# The partial-wave rate from the $n,l$ increments

## Premises

**Student:** In the principal expansion an orbital contributes an energy that falls as $n^{-6}$. In the partial-wave expansion the increments fall as $l^{-4}$. How can both describe the same correlation energy?

**Lecturer:** They come from summing one array of numbers in two different orders. To show this we need three premises.

1. *Orbitals.* The system is the nonrelativistic singlet ground state of a two-electron ion, such as Li⁺, with a fixed nucleus. Its wave function is expanded in orbitals labelled by integers $n\ge1$, $0\le l\le n-1$ and $-l\le m\le l$. The label $n$ is a counter: the orbital $(n,l,m)$ is built on radial function number $n-l$ of angular momentum $l$.
2. *Additivity.* Starting from the 1s orbital alone, each further orbital lowers the energy by an increment $\varepsilon_{nlm}$ that does not depend on which other orbitals are present. Increments are counted as positive.
3. *Increment law.* With a positive energy $A$ that is the same for all orbitals of the ion,

$$\varepsilon_{nlm}=\frac{A}{(n-\tfrac12)^6},\qquad n\ge2. \tag{1}$$

The *error* of an orbital set is its energy minus the energy with all orbitals included. By premise 2 it equals the sum of the increments left out.

**Student:** Are you going to derive equation (1) from the Schrödinger equation?

**Lecturer:** No. Premises 2 and 3 define a model, and our results are statements about that model. Later we shall change the exponent, and then the independence of $l$, to see which conclusion needs which assumption.

We compare two kinds of orbital set. The *principal set* with cardinal number $X\ge1$ contains all orbitals with $n\le X$. For $X=1,2,3$ its numbers of radial functions are 1s, 2s1p and 3s2p1d, and its highest angular momentum is $X-1$. The *partial-wave limit* $L$ contains all orbitals with $l\le L$, whatever their $n$. The values $L=0,1,2$ give the s, sp and spd limits. The principal set $X$ is therefore contained in the partial-wave limit $L=X-1$.

## One tail sum

**Lecturer:** All the sums we need can be written in terms of

$$T_p(N)=\sum_{n=N+1}^{\infty}\frac{1}{(n-\tfrac12)^p},\qquad p>1,\quad N\ge1, \tag{2}$$

which is the Hurwitz zeta function $\zeta(p,N+\tfrac12)$. We find its behaviour at large $N$ by comparing it with an integral.

**Student:** An integral starting where? The limits $N$, $N+\tfrac12$ and $N+1$ all look reasonable, and they differ at relative order $1/N$.

**Lecturer:** The remainder decides. The point $n-\tfrac12$ is the midpoint of the interval from $n-1$ to $n$. For $f(x)=x^{-p}$, which is twice continuously differentiable there, the midpoint rule with remainder gives

$$\int_{n-1}^{n}f(x)\,dx=f(n-\tfrac12)+\frac{f''(\xi_n)}{24},$$

with some $\xi_n$ inside the interval. For $n>N$ these intervals cover the range from $N$ to infinity, so the left sides add up to $N^{1-p}/(p-1)$.

The second derivative $f''(x)=p(p+1)x^{-p-2}$ is positive and decreasing. Hence $0<f''(\xi_n)\le f''(n-1)$, and the integral test gives

$$\sum_{n>N}f''(\xi_n)\le f''(N)+\int_N^\infty f''(x)\,dx=\frac{p(p+1)}{N^{p+2}}+\frac{p}{N^{p+1}}.$$

Together these statements bound the tail from both sides:

$$0<\frac{1}{(p-1)N^{p-1}}-T_p(N)\le\frac{p}{24N^{p+1}}+\frac{p(p+1)}{24N^{p+2}}. \tag{3}$$

At fixed $p$ and large $N$ it follows that

$$T_p(N)=\frac{1}{(p-1)N^{p-1}}\left[1+O(N^{-2})\right]. \tag{4}$$

With the lower limit $N$, there is no correction of relative order $1/N$.

## Summing at fixed angular momentum

**Lecturer:** Let $\Delta_l$, for $l\ge1$, be the energy lowering from the partial-wave limit $l-1$ to the limit $l$. The orbitals added have $n=l+1,l+2,\dots$, and each $n$ comes with $2l+1$ values of $m$. Thus

$$\Delta_l=\sum_{n>l}\frac{(2l+1)A}{(n-\tfrac12)^6}=(2l+1)\,A\,T_6(l). \tag{5}$$

Equation (4) with $p=6$ turns this into

$$\Delta_l=\frac{(2l+1)A}{5l^5}\left[1+O(l^{-2})\right]=\frac{2}{5}\frac{A}{l^4}+\frac{A}{5l^5}+O(l^{-6}). \tag{6}$$

The first term is the partial-wave rate, with coefficient $\tfrac{2}{5}A$.

**Student:** I count one power too many. The largest increment at given $l$ is of order $l^{-6}$, and the degeneracy supplies one factor of $l$. That makes $l^{-5}$.

**Lecturer:** You have kept the first radial function and dropped the others. Write $a\sim b$ when $a/b$ tends to one. The whole radial sum, divided by its first term, is

$$\frac{T_6(l)}{(l+\tfrac12)^{-6}}\sim\frac{l}{5}.$$

The radial functions together count as about $l/5$ copies of the first one. The degeneracy supplies one power of $l$ and the radial sum supplies another, which takes the exponent from $-6$ to $-4$.

**Student:** Suppose I write the partial-wave law as $C(l+\tfrac12)^{-4}$. Does your result contradict that?

**Lecturer:** The two agree at leading order. Put $\lambda=l+\tfrac12$, so that $2l+1=2\lambda$ and $l^{-5}=\lambda^{-5}(1-1/(2\lambda))^{-5}$. The binomial expansion in equation (6) gives

$$\Delta_l=\frac{2}{5}\frac{A}{\lambda^4}\left[1+\frac{5}{2\lambda}+O(\lambda^{-2})\right]. \tag{7}$$

The power and the leading coefficient survive the shift, so $C=\tfrac{2}{5}A$. The next coefficient depends on the variable chosen, and in this model it vanishes for neither $l$ nor $\lambda$.

## Summing by shells

**Lecturer:** Now sum in the other order. The number of orbitals in shell $n$ is

$$\sum_{l=0}^{n-1}(2l+1)=n^2, \tag{8}$$

because $2l+1=(l+1)^2-l^2$ and the sum telescopes. All of them have the same increment, so the error of the principal set $X$ is

$$\delta_X=A\sum_{n>X}\frac{n^2}{(n-\tfrac12)^6}.$$

Inserting $n^2=(n-\tfrac12)^2+(n-\tfrac12)+\tfrac14$ splits this into three convergent tails:

$$\delta_X=A\left[T_4(X)+T_5(X)+\tfrac14T_6(X)\right]. \tag{9}$$

By equation (4), $T_4=1/(3X^3)+O(X^{-5})$ and $T_5=1/(4X^4)+O(X^{-6})$, while $T_6$ is itself of order $X^{-5}$. Therefore

$$\delta_X=\frac{A}{3X^3}+\frac{A}{4X^4}+O(X^{-5}). \tag{10}$$

**Student:** Then something is wrong. The principal set lacks all $l\ge X$. If I integrate $\tfrac{2}{5}A/l^4$ from $X$ to infinity, I get $\tfrac{2}{15}A/X^3$, and you have $A/(3X^3)$. Did reordering the series change its sum?

## The two parts of the error

**Lecturer:** A convergent series of positive terms has the same sum in every order. The difference arises because we summed different sets of orbitals. Every omitted orbital has $n>X$, and it belongs to one of two disjoint classes. Either $l\ge X$, and its angular momentum is absent from the set, or $l\le X-1$, and it is a further radial function for an angular momentum already present. Call the sums over these classes the *missing-l part* $M_X$ and the *radial part* $R_X$. Then

$$\delta_X=M_X+R_X.$$

Your integral estimates $M_X$, which is the error of the partial-wave limit $L=X-1$. The radial part is the energy gained in going from the principal set to that limit.

In the radial class every shell $n>X$ contributes the same number of orbitals, namely $X^2$, by equation (8) with $X$ in place of $n$. Thus

$$R_X=AX^2\,T_6(X)=\frac{A}{5X^3}+O(X^{-5}). \tag{11}$$

The remaining $n^2-X^2$ orbitals of each shell have $l\ge X$, so

$$M_X=A\sum_{n>X}\frac{n^2-X^2}{(n-\tfrac12)^6}=\delta_X-R_X. \tag{12}$$

Subtracting equation (11) from equation (10), with $\tfrac13-\tfrac15=\tfrac2{15}$, gives

$$M_X=\frac{2}{15}\frac{A}{X^3}+\frac{A}{4X^4}+O(X^{-5}). \tag{13}$$

**Student:** You obtained that by subtraction, so the parts add up by construction. Do the partial-wave increments give the same answer, including the second term?

**Lecturer:** They do. By definition $M_X=\sum_{l\ge X}\Delta_l$. For $q>1$ the Euler–Maclaurin formula gives

$$\sum_{l=X}^{\infty}\frac{1}{l^q}=\frac{1}{(q-1)X^{q-1}}+\frac{1}{2X^q}+O(X^{-q-1}).$$

Apply it to the two terms of equation (6), whose remainder sums to $O(X^{-5})$:

$$M_X=\frac{2}{5}A\left(\frac{1}{3X^3}+\frac{1}{2X^4}\right)+\frac{A}{5}\cdot\frac{1}{4X^4}+O(X^{-5}).$$

Since $\tfrac15+\tfrac1{20}=\tfrac14$, this is equation (13) again.

Dividing equation (13) by equation (11) removes $A$:

$$\frac{M_X}{R_X}=\frac23+\frac{5}{4X}+O(X^{-2}). \tag{14}$$

As $X\to\infty$, the missing-l part and the radial part stand in the ratio 2 to 3. Completing the radial functions at fixed highest angular momentum then removes three fifths of the error. The remaining two fifths still fall as $X^{-3}$.

## What each assumption does

**Student:** You chose the exponent 6 and out came 4. Would another exponent have served?

**Lecturer:** Replace 6 in equation (1) by any $p>3$, the condition for the shell sum to converge. Equations (5), (9) and (11) keep their form, with each index of $T$ raised by $p-6$. Equation (4) then gives

$$\Delta_l\sim\frac{2}{p-1}\frac{A}{l^{p-2}},\qquad \delta_X\sim\frac{A}{(p-3)X^{p-3}},\qquad R_X\sim\frac{A}{(p-1)X^{p-3}}.$$

It follows that

$$\frac{M_X}{R_X}=\frac{\delta_X}{R_X}-1\;\longrightarrow\;\frac{p-1}{p-3}-1=\frac{2}{p-3}.$$

Within this family, the rate $l^{-4}$ requires $p=6$, and that value gives the ratio 2 to 3.

**Student:** So the rate $l^{-4}$ implies the ratio 2 to 3, and I can forget the model.

**Lecturer:** It does not, because we also assumed equal increments within a shell. As a counterexample take the increments $A(l+\tfrac12)(n-\tfrac12)^{-7}$, and mark their sums with a prime. The partial-wave increment is

$$\Delta_l'=\tfrac12(2l+1)^2A\,T_7(l)\sim\frac{A}{3l^4},$$

which has the same rate and sums to $M_X'\sim A/(9X^3)$. With $\sum_{l=0}^{X-1}(2l+1)^2=X(4X^2-1)/3$, the radial part is

$$R_X'=\frac{X(4X^2-1)}{6}\,A\,T_7(X)\sim\frac{A}{9X^3}.$$

The limiting ratio is now 1 to 1. The ratio 2 to 3 thus depends on how the energy of a shell is shared among its orbitals, which the rate $l^{-4}$ leaves open.

## The s, sp and spd limits of a model Li⁺ ion

**Student:** The s, sp and spd limits have $X=1,2,3$, and those are not large numbers. What do the sums give there?

**Lecturer:** Take a model of Li⁺ that obeys the three premises with an assumed $A$ of 3 eV. The energies below belong to this model and are not data for the real ion. We evaluate $\delta_X$, $R_X$ and $M_X$ from equations (9), (11) and (12) in their unexpanded forms, which hold for every $X\ge1$. Energies are in meV.

| $X$ | Principal set | Limit | $\delta_X$ | $R_X$ | $A/(5X^3)$ | $M_X$ | $\tfrac{2}{15}A/X^3$ | $M_X/R_X$ |
|---|---|---|---|---|---|---|---|---|
| 1 | 1s | s | 1208.3 | 277.8 | 600.0 | 930.4 | 400.0 | 3.35 |
| 2 | 2s1p | sp | 154.8 | 57.9 | 75.0 | 96.9 | 50.0 | 1.68 |
| 3 | 3s2p1d | spd | 44.2 | 19.6 | 22.2 | 24.6 | 14.8 | 1.26 |

The column $M_X$ gives the errors of the s, sp and spd limits, so its successive differences are the partial-wave increments. Equation (5) gives 833.5 meV for the step from s to sp and 72.3 meV for the step from sp to spd, in agreement with those differences. The leading term $\tfrac{2}{5}A/l^4$ gives 1200.0 meV and 75.0 meV for the same steps.

**Student:** But in every row the missing-l part is the larger one. You promised that it would be the smaller.

**Lecturer:** The ratio 2 to 3 is the limit of equation (14), whose first correction is positive. By inequality (3), $R_X$ lies below its leading term for every $X$, while $M_X$ lies above its own leading term in all three rows. Both differences raise the ratio.

Continuing the same sums gives a ratio of 1.08 at $X=4$ and 0.979 at $X=5$, the first cardinal number at which the radial part is the larger. At a cardinal number of 100 the sums give 0.6793, and the two terms $\tfrac23+\tfrac{5}{4X}$ of equation (14) give 0.6792.

The ratio $M_X/R_X$, which does not depend on $A$, is plotted against $X$ on a logarithmic axis, with the full sums continued between the integers by the Hurwitz zeta function. It falls through 1 between $X=4$ and $X=5$ and approaches $\tfrac23$ slowly from above. The two terms of equation (14) lie well below the full result for the s, sp and spd limits and merge with it as $X$ grows.

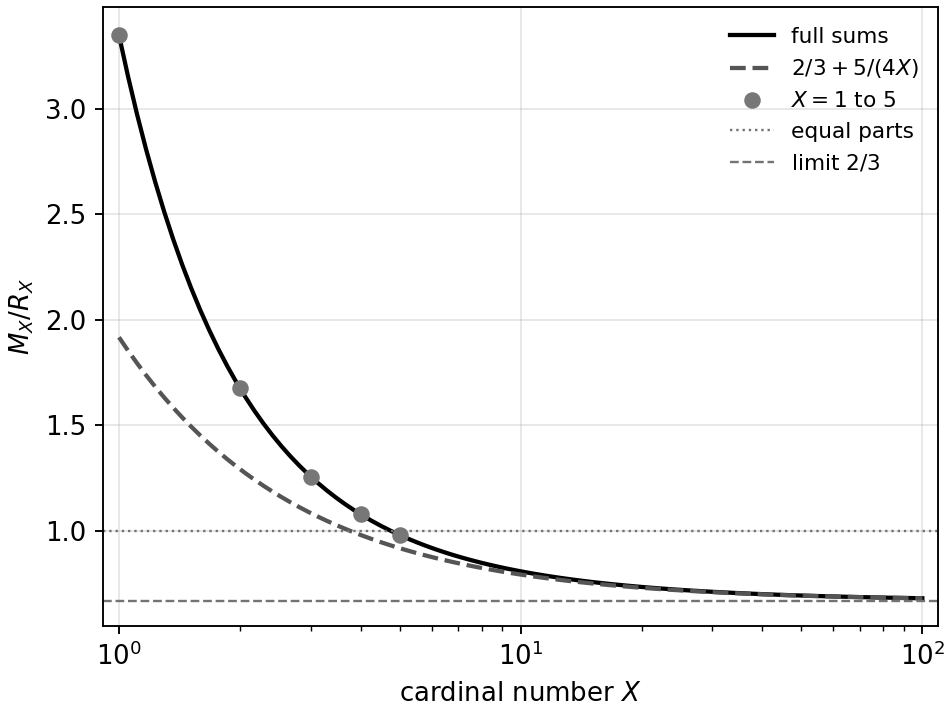

